## Does extra strain close the camelback in my tellurium valence band, and can I see it coming?

I model the top of the valence band of a tellurium film under tensile strain, along the chain axis, by

$$E(k)=-Ak^2+\sqrt{S^2k^2+D^2},\qquad A,S,D>0 .$$

$E$ is the electron energy and $k$ is measured from the centre of the camelback. My assumed parameters are $A=$ 35 eV Å$^2$, $S=$ 2.5 eV Å and $D=$ 80 meV, which puts the film near the point where the two off-centre maxima merge. I also assume that further tensile strain acts on $D$ alone and raises it linearly, by 2 eV per unit of strain.

By "barrier" I mean the height $B$ of the two maxima above the central energy $E(0)$. What happens to it in each of these cases, with everything else fixed?

1. The tensile strain grows by 0.2 % (absolute).
2. The tensile strain is relaxed by 0.2 %.
3. $S$ grows by 5 %.
4. $A$ grows by 5 %.
5. $S$ is multiplied by $\lambda=$ 1.05 and $A$ by $\lambda^2$.
6. The tensile strain grows by 0.6 %.

I would like to predict sign and size before computing. Case 6 also puzzles me: the formula $B=(S^2-2AD)^2/(4AS^2)$ gives 0.0413 meV, which is positive. Does the camelback survive?

---

## Answer

No, in case 6 the camelback is gone. The square in your formula hides the sign of $S^2-2AD$, which has to be checked first. In the other cases the signs follow from one look at $E(k)$, and the sizes from how far $D$ is from its merging value.

### Signs, without solving anything

Compare what a change does at $k=0$, where $E(0)=D$, with what it does at $k\neq0$.

- **Raising $S$** lifts $E(k)$ at every $k\neq0$ and leaves $E(0)$ alone. The barrier grows.
- **Raising $A$** lowers $E(k)$ at every $k\neq0$ and leaves $E(0)$ alone. The barrier shrinks.
- **Raising $D$** lifts the centre at rate 1, but the flanks at the rate $\partial E/\partial D=D/\sqrt{S^2k^2+D^2}$, which is below 1. The centre catches up and the barrier shrinks. Relaxing the strain does the reverse.
- **Case 5** turns $E(k)$ into $E(\lambda k)$. The curve is squeezed along $k$ and keeps its heights, so the barrier stays put while the maxima move inward by the factor $1/\lambda$.

For holes the energy is $-E$, so the maxima are two hole valleys and $B$ is the barrier between them along this axis.

### The one energy that sets the size

Write $R=\sqrt{S^2k^2+D^2}$, so that $R\ge D$, and define

$$D_c=\frac{S^2}{2A}.$$

Substituting $k^2=(R^2-D^2)/S^2$ and completing the square gives

$$E=\frac{D_c^2+D^2}{2D_c}-\frac{(R-D_c)^2}{2D_c}.$$

The energy is highest where $R$ comes closest to $D_c$. There are two possibilities:

- If $D<D_c$, which is the same as $S^2>2AD$, then $R=D_c$ is reached at two real wave numbers $\pm k_0$, with
$$k_0^2=\frac{D_c^2-D^2}{S^2}=\frac{S^2}{4A^2}-\frac{D^2}{S^2},\qquad B=\frac{(D_c-D)^2}{2D_c}=\frac{(S^2-2AD)^2}{4AS^2}.$$
- If $D\ge D_c$, the closest allowed value is $R=D$. That is the centre, so there is a single maximum and no barrier.

For your film $D_c=$ 89.3 meV. The margin $m=D_c-D$ is therefore 9.29 meV, and the barrier is 0.483 meV. A change of a few percent in $D$ or $D_c$ has to be compared with this margin, not with $D$ itself.

### Sizes, to first order

Differentiating $\ln B$ gives the percentage change of the barrier per percent change of each parameter:

| Parameter | Response | Value here |
|---|---|---|
| $S$ | $+2(D_c+D)/m$ | 36.5 |
| $A$ | $-(D_c+D)/m$ | −18.2 |
| $D$ | $-2D/m$ | −17.2 |

So $S$ is twice as effective as $A$, with the opposite sign, and $D$ comes slightly behind $A$. The common factor $1/m$ makes all three responses grow without bound as the maxima merge. The absolute slope $\partial B/\partial D=-m/D_c$ meanwhile goes to zero: the barrier changes by ever fewer meV, but by an ever larger fraction of itself.

### Prediction against full calculation

The first-order column adds to 1 the products of these responses and the changes you listed. Case 5 is taken to first order in $\lambda-1$, so that $A$ counts as raised by 10 %. The last column uses the full formula, after the check $D<D_c$.

| Case | $D$ (meV) | $D_c$ (meV) | $k_0$ (nm$^{-1}$) | $B$ (meV) | $B/B_\text{start}$, first order | $B/B_\text{start}$, full |
|---|---|---|---|---|---|---|
| Start | 80 | 89.3 | 0.159 | 0.483 | 1 | 1 |
| 1. more strain | 84 | 89.3 | 0.121 | 0.156 | 0.138 | 0.324 |
| 2. less strain | 76 | 89.3 | 0.187 | 0.988 | 1.86 | 2.05 |
| 3. larger $S$ | 80 | 98.4 | 0.219 | 1.73 | 2.82 | 3.58 |
| 4. larger $A$ | 80 | 85.0 | 0.115 | 0.149 | 0.0885 | 0.309 |
| 5. both scaled | 80 | 89.3 | 0.151 | 0.483 | 1 | 1 |
| 6. much more strain | 92 | 89.3 | one maximum, $k=0$ | none | −1.58 | 0 |

All the signs come out as argued. In cases 1 to 4 the full ratio lies above the first-order one, and expanding the square shows why:

$$B=\frac{S^2}{4A}-D+\frac{AD^2}{S^2}.$$

This is convex in each parameter separately, so the tangent used for the estimate lies below the curve. For strain the correction is explicit. If $D$ shifts by $\delta$ and stays below $D_c$, then

$$\frac{B}{B_\text{start}}=\left(1-\frac{\delta}{m}\right)^2 .$$

Equal steps up and down in strain are therefore not equal in effect: relaxing the film raises the barrier by more than the same extra strain lowers it.

### What happens in case 6

The first-order ratio $1-2\delta/m$ is negative there. It changes sign at $\delta=m/2$, halfway to the merging point, so its sign does not tell whether the camelback survives. The check $D<D_c$ does. In your model the maxima merge when the extra strain reaches

$$\varepsilon_m=\frac{m}{dD/d\varepsilon},$$

which is 0.464 %. Your step of 0.6 % goes beyond it and gives $D>D_c$.

The 0.0413 meV you found belongs to the solution $R=D_c$. With $D>D_c$ that solution needs $S^2k^2=D_c^2-D^2<0$, so its wave number is imaginary and it is not a point on the band. On the real axis the band falls away from $k=0$ on both sides. More strain then raises $D$ further above $D_c$, and the barrier stays at zero.

The check $D<D_c$ decides where the formula for $B$ applies, shown here by plotting the barrier with and without it against the extra strain, for fixed $A=$ 35 eV Å$^2$ and $S=$ 2.5 eV Å and a starting value $D=$ 80 meV. The two curves coincide until the maxima merge at 0.464 %. Beyond that the unchecked formula rises again, through the value you found in case 6, while the barrier itself stays at zero.

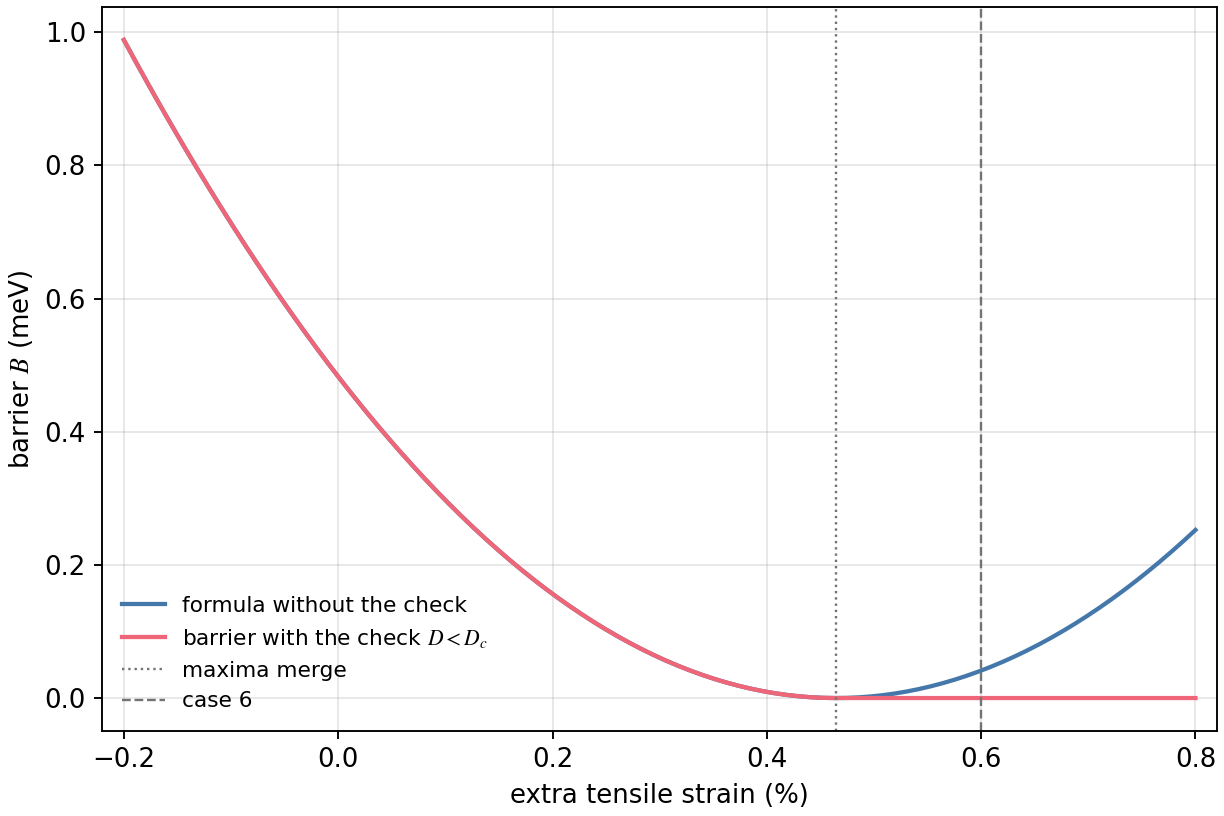

